\textbf{Lecturer:} A silicon layer of thickness $W=10\,\mu\mathrm{m}$ is grown from SiCl$_4$ at $1200\,^\circ\mathrm{C}$ over an antimony buried layer, and antimony diffuses up into the layer as it grows. How does the width of the antimony edge respond, in sign and in size, when we (a) cool to $1150\,^\circ\mathrm{C}$, (b) double the growth rate, or (c) lower the doping of the buried layer tenfold? And how does the answer to (a) change when (d) the growth rate follows another temperature law, or (e) an anneal follows the growth? Each time we predict first and calculate afterwards.

\textbf{Student:} A diffused edge has no definite end. What do you mean by its width, and in what model?

\textbf{Lecturer:} Let $x$ be the height above the original wafer surface. The layer grows at a constant rate $v$, so its surface is at $x=vt$. At $t=0$ the antimony concentration $N$ equals $N_0$ for all $x<0$: the buried layer is taken as uniform and infinitely deep. The diffusivity $D$ is the same in substrate and layer and is independent of concentration. Heating and cooling take no time. No antimony crosses the growing surface in either direction, which excludes autodoping through the gas from the model. Then
\begin{equation}
\frac{\partial N}{\partial t}=D\frac{\partial^2N}{\partial x^2}\quad(x<vt),\qquad
D\frac{\partial N}{\partial x}+vN=0\quad(x=vt).
\label{eq:model}
\end{equation}
The second condition sets the flux relative to the moving surface to zero.

First let undoped silicon fill all of $x>0$ from the start. The step then spreads as $\frac12N_0\,\mathrm{erfc}\,[x/(2\sqrt{Dt})]$. Growth ends at $t=W/v$, which leaves
\begin{equation}
N=\frac{N_0}{2}\,\mathrm{erfc}\,\frac{x}{L},\qquad L=2\sqrt{\frac{DW}{v}}.
\label{eq:L}
\end{equation}
The outdiffusion length $L$ is our width. The slope at $x=0$ is $-N_0/(\sqrt{\pi}L)$, so a smaller $L$ means a sharper interface.

At the starting temperature $T_1$ we assume $D_1=20\,\mathrm{nm^2/s}$ and $v_1=20\,\mathrm{nm/s}$. These and the activation energies below are parameters of a model, and all numerical results are the model's. Growth takes $500$~s and gives $L_1=200$~nm.

\textbf{Student:} At $t=0$ there is no layer to diffuse into. How can you pretend that it is already there?

\textbf{Lecturer:} We can keep the moving surface and compare. At any time put $W=vt$, $L=2\sqrt{Dt}$, $\xi=x/L$, $p=W/L$ and $z=2p-\xi$. Substitution shows that
\begin{equation}
\frac{N}{N_0}=\frac12\,\mathrm{erfc}\,\xi
+e^{-\xi^2}\left[\left(\frac12+2pz\right)e^{z^2}\,\mathrm{erfc}\,z-\frac{2p}{\sqrt{\pi}}\right]
\label{eq:full}
\end{equation}
satisfies both parts of (\ref{eq:model}) and starts from the step. For large $z$,
\begin{equation}
e^{z^2}\,\mathrm{erfc}\,z=\frac{1}{\sqrt{\pi}\,z}\left(1-\frac{1}{2z^2}+\dots\right),
\end{equation}
so at fixed $\xi$ and to leading order in $1/p$ the second term of (\ref{eq:full}) is $-\xi e^{-\xi^2}/(8\sqrt{\pi}p^2)$. Changing $L$ in (\ref{eq:L}) by a small fraction $\delta$ changes $N/N_0$ by $\delta\,\xi e^{-\xi^2}/\sqrt{\pi}$. The moving surface therefore acts as a shortening of $L$ by the fraction $1/(8p^2)$. Here $p=50$, and the fraction is $50$ parts per million. From now on we take $W\gg L$ as a premise and use (\ref{eq:L}).

\textbf{Student:} Both $D$ and $v$ depend on temperature. Which of them controls $L$?

\textbf{Lecturer:} Their ratio does. Write $\beta=1/(k_BT)$, with $k_B$ the Boltzmann constant and $T$ the absolute temperature, and define the apparent activation energy of any quantity $X$ as $-d\ln X/d\beta$. At fixed gas feed take $D\propto e^{-E_D\beta}$ and $v\propto e^{-E_g\beta}$, with the assumed values $E_D=4.0$~eV and $E_g=0.5$~eV. By (\ref{eq:L}), $\ln L$ is $\frac12(\ln D+\ln W-\ln v)$ plus a constant. At fixed $W$ this gives
\begin{equation}
E_L=-\frac{d\ln L}{d\beta}=\frac{E_D-E_g}{2},\qquad
\frac{L_2}{L_1}=e^{-E_L\Delta\beta},
\label{eq:EL}
\end{equation}
where $\Delta\beta=\beta_2-\beta_1$ is positive for cooling from $T_1$ to $T_2$. In our model $E_L=1.75$~eV.

\subsection*{(a) Cooler growth}

\textbf{Student:} Cooler growth is slower, so the wafer stays hot for longer. Why should the edge not get wider?

\textbf{Lecturer:} The time rises by the factor $e^{E_g\Delta\beta}$, but the diffusivity falls by the factor $e^{-E_D\Delta\beta}$. Since $E_D>E_g$, their product falls and the edge narrows. For the size, (\ref{eq:EL}) gives $d\ln L/dT=E_L/(k_BT^2)$, which is $0.94$\,\% per kelvin at $T_1$. Over $50$~K, $\ln L$ should drop by about $0.47$, so I predict a ratio near $0.63$.

For the calculation, $\Delta\beta=0.277\,\mathrm{eV^{-1}}$. The diffusivity is multiplied by $0.331$, and the growth time rises from $500$~s to $574$~s. Then (\ref{eq:L}) gives
\begin{equation}
L_2=123\,\mathrm{nm},\qquad \frac{L_2}{L_1}=0.616.
\end{equation}
The effect is a little stronger than predicted because $\Delta\beta=(T_1-T_2)/(k_BT_1T_2)$, whereas the estimate had $T_1^2$ in the denominator.

\textbf{Student:} A diffusion length goes as $\sqrt{D}$. Why is its activation energy not simply $E_D/2$?

\textbf{Lecturer:} It is $E_D/2$ at fixed time. Stopping the cooler run after the original $500$~s would give the ratio $0.575$, but the layer would be $8.71\,\mu\mathrm{m}$ thick. Finishing it multiplies $L$ by $e^{E_g\Delta\beta/2}=1.07$, and that factor is the $-E_g/2$ in (\ref{eq:EL}).

\subsection*{(b) Twice the growth rate}

\textbf{Student:} Suppose I change the gas feed so that $v$ doubles at $T_1$. The diffusivity is unchanged, and for most of the run the surface is far from the edge. Why should the profile respond at all?

\textbf{Lecturer:} It responds through the time, since the same thickness is reached twice as soon. The length goes as the square root of the time, so I predict a narrower edge, by the factor $1/\sqrt2$, which is a weaker effect than (a). The calculation gives a growth time of $250$~s and $L=141$~nm. Halving $W$ at the original rate gives the same length, because (\ref{eq:L}) contains the two through $W/v$.

\textbf{Student:} Then how much cooling is a doubled rate worth?

\textbf{Lecturer:} Set $E_L\Delta\beta=\frac12\ln2$. The equivalent temperature $T_{\mathrm{eq}}$ obeys
\begin{equation}
\frac{1}{T_{\mathrm{eq}}}=\frac{1}{T_1}+\frac{k_B\ln2}{E_D-E_g},
\end{equation}
and lies $36.1$~K below $T_1$. Conversely, matching (a) without cooling requires the rate to be multiplied by $e^{(E_D-E_g)\Delta\beta}=2.63$.

\subsection*{(c) One tenth of the doping}

\textbf{Student:} With a tenth of the antimony, should the edge not reach about a tenth as far?

\textbf{Lecturer:} Equation (\ref{eq:model}) is linear in $N$, so the profile is scaled down and $L$ is unchanged. What moves is the height $x_c$ at which $N$ crosses a fixed level $N_c$. From (\ref{eq:L}),
\begin{equation}
x_c=\eta L,\qquad \mathrm{erfc}\,\eta=\frac{2N_c}{N_0}.
\label{eq:xc}
\end{equation}
Choose $N_c$ as $0.0001$ times the original $N_0$, which gives $\eta=2.63$. In the tail $\mathrm{erfc}\,\eta$ falls as $e^{-\eta^2}/(\sqrt{\pi}\eta)$. If we keep just the exponential, a tenfold reduction of $N_0$ lowers $\eta^2$ by $\ln10$. I predict that $x_c$ shrinks by a factor of about $\sqrt{1-(\ln10)/\eta^2}=0.82$.

Solving (\ref{eq:xc}) with the lower doping gives $\eta=2.19$. The crossing moves from $526$~nm to $437$~nm, a ratio of $0.831$.

\textbf{Student:} If I had measured $x_c$ instead of $L$ in (a), would I have found another activation energy?

\textbf{Lecturer:} At fixed $N_c/N_0$ the factor $\eta$ is independent of temperature, so $x_c$ has the same activation energy $E_L$. The cooling in (a) takes it from $526$~nm to $324$~nm. In this model, cooling by $50$~K pulls the crossing back further than removing nine tenths of the antimony does.

\subsection*{(d) Another temperature law for growth}

\textbf{Student:} You chose $E_g$ well below $E_D$. What becomes of (a) if growth is more sensitive to temperature?

\textbf{Lecturer:} Keep $v_1$ and raise $E_g$. Cooling then costs more time, so the sharpening must weaken. By (\ref{eq:EL}), each added electronvolt multiplies $L_2/L_1$ by $1.15$. At $E_g=E_D$ the longer time cancels the smaller diffusivity, and beyond that the sign reverses.

An assumed $E_g=2.0$~eV gives $L_2=152$~nm, a ratio of $0.758$. An assumed $E_g=5.0$~eV, chosen to exceed $E_D$, gives $L_2=230$~nm, a ratio of $1.15$. In that case your objection to (a) is correct, and cooling widens the edge.

\textbf{Student:} But the SiCl$_4$ has to reach the surface and then react there. With two steps, why should there be a single $E_g$?

\textbf{Lecturer:} Take transport in series with an irreversible first-order reaction. Let $C_g$ and $C_s$ be the reactant concentrations in the gas and at the surface, $h_g$ the transport coefficient and $k_s$ the reaction coefficient. The steady flux is $J=h_g(C_g-C_s)=k_sC_s$, and eliminating $C_s$ gives $C_g/J=1/h_g+1/k_s$. Since $v$ is proportional to $J$,
\begin{equation}
\frac1v=\frac1{v_m}+\frac1{v_s},
\end{equation}
where $v_m$ and $v_s$ are the rates that transport and reaction would each allow alone. Give them constant activation energies $E_m$ and $E_s$. Differentiating $\ln(1/v)$ with respect to $\beta$ yields
\begin{equation}
E_g=(1-f)E_m+fE_s,\qquad f=\frac{v}{v_s}.
\end{equation}
The first part of (\ref{eq:EL}) still holds as a local slope. Because $0<f<1$, $E_g$ lies between $E_m$ and $E_s$, and cooling sharpens the edge if $E_D$ exceeds both.

Assume $E_m=0.2$~eV, $E_s=1.7$~eV and $f_1=0.2$ at $T_1$, which reproduces our original $E_g$ there. Since $df/d\beta=f(1-f)(E_s-E_m)$ is positive, cooling raises $f$ and with it $E_g$. I predict a ratio above the $0.616$ of (a) and below the $0.727$ that $E_g=E_s$ would give, and nearer the first because $f$ starts small. Inserting the two-step rate in (\ref{eq:L}) gives
\begin{equation}
\frac{L_2}{L_1}=e^{-E_D\Delta\beta/2}\left[(1-f_1)e^{E_m\Delta\beta}+f_1e^{E_s\Delta\beta}\right]^{1/2}=0.621.
\label{eq:series}
\end{equation}
At $T_2$ the weight has risen to $f=0.275$ and the local $E_g$ to $0.612$~eV.

\subsection*{(e) An anneal after growth}

\textbf{Student:} Return to the single $E_g$ of (a), and let both wafers be annealed afterwards for $t_a=1800$~s at $1150\,^\circ\mathrm{C}$. The anneal is the same for both. Does the cooler wafer not keep its whole advantage of $76.8$~nm?

\textbf{Lecturer:} In terms of $\tau=\int D\,dt$ the diffusion equation reads $\partial N/\partial\tau=\partial^2N/\partial x^2$, so the profile keeps its form with a length $2\sqrt{\tau}$. It is the squares of the lengths that add. With $D_a$ the diffusivity during the anneal, and with the premise $W\gg L_{\mathrm{tot}}$,
\begin{equation}
L_{\mathrm{tot}}^2=L^2+L_a^2,\qquad L_a=2\sqrt{D_at_a}.
\label{eq:tot}
\end{equation}
Differentiating with respect to the $\beta$ of growth, at fixed $L_a$, gives
\begin{equation}
-\frac{d\ln L_{\mathrm{tot}}}{d\beta}=\sigma E_L,\qquad \sigma=\frac{L^2}{L^2+L_a^2}.
\end{equation}
The sign of the response survives, but its size is scaled by the share $\sigma$ that growth contributes to $L_{\mathrm{tot}}^2$. Here $L_a=218$~nm and $\sigma=0.457$ at $T_1$, so the apparent activation energy drops to $0.799$~eV. Holding $\sigma$ at that value predicts a ratio of $0.802$. Since $\sigma$ falls on cooling, the calculated ratio must lie between this estimate and 1.

Equation (\ref{eq:tot}) gives $296$~nm for the hotter growth and $251$~nm for the cooler, a ratio of $0.847$. The advantage has shrunk to $45.4$~nm, and no choice of growth temperature brings $L_{\mathrm{tot}}$ below $L_a$.

The plot compares the width ratio without the anneal, $L_2/L_1$, with the same ratio of $L_{\mathrm{tot}}$ after it, as functions of $E_g$, for cooling from $1200\,^\circ\mathrm{C}$ to $1150\,^\circ\mathrm{C}$ at fixed $W$, $D_1$, $v_1$, $E_D$ and $L_a$. Both curves pass through 1 at $E_g=E_D=4.0$~eV: to the left cooling sharpens the edge, and to the right it widens it. On either side the anneal pulls the ratio toward 1, so it weakens the response without changing its sign.

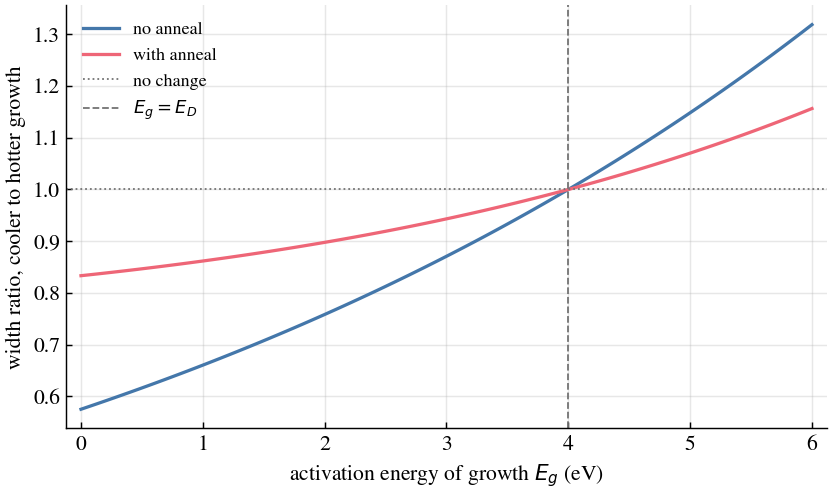

\textbf{Student:} With all these changes, have we kept the premise that the layer is much thicker than the diffusion length?

\textbf{Lecturer:} The largest such length we met is the $296$~nm of the hotter growth followed by the anneal, and $W$ is $34$ times that. So for a deep uniform buried layer, a diffusivity independent of concentration, no exchange of antimony with the gas and a fixed $W\gg L$, the outdiffusion length has the apparent activation energy $(E_D-E_g)/2$, and cooler growth sharpens the interface when $E_D$ exceeds $E_g$ throughout the temperature interval.